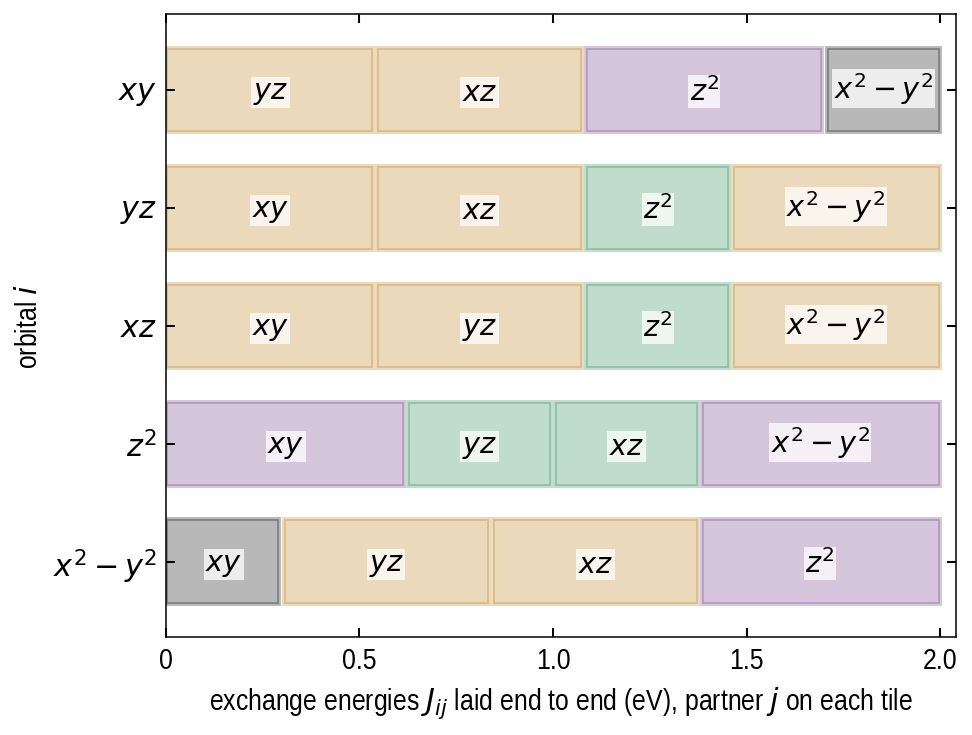

**Exercise.** The tiles show exchange integrals between real d orbitals in a model atomic shell with one common radial function and a rotationally invariant interaction. A parallel-spin pair in orbitals $i,j$ then has the expectation energy $E_{ij}=U_0-3J_{ij}$, where $U_0$ is the self-repulsion shared by all five orbitals.

Without crystal field or spin–orbit coupling, estimate the $^3P$–$^3F$ separation of $d^2$. What is the $^3P$ weight of the pair on the grey tile?

**Solution.** Pairing $z^2$ ($m=0$) with $xy$ ($m=\pm2$) gives only $M_L=\pm2$, which $^3P$ lacks. This purple tile is therefore pure $^3F$. Its width, read from the start of the $z^2$ row, is about 0.62 eV.

Every row holds four tiles and ends at 2.0 eV, so the mean exchange is 0.50 eV. The ten orbital pairs span seven $^3F$ and three $^3P$ states. With $\Delta=E(^3P)-E(^3F)$, the trace places their mean energy $0.3\Delta$ above $^3F$:

$$0.3\Delta=3(0.62-0.50)\ \text{eV}\quad\Rightarrow\quad\Delta\approx1.2\ \text{eV}.$$

The grey tile is about 0.30 eV wide, so its pair lies $3(0.62-0.30)=0.96$ eV above $^3F$. Its $^3P$ weight is $0.96/1.2\approx0.8$: this product of two real orbitals is mostly $^3P$, but not an eigenstate.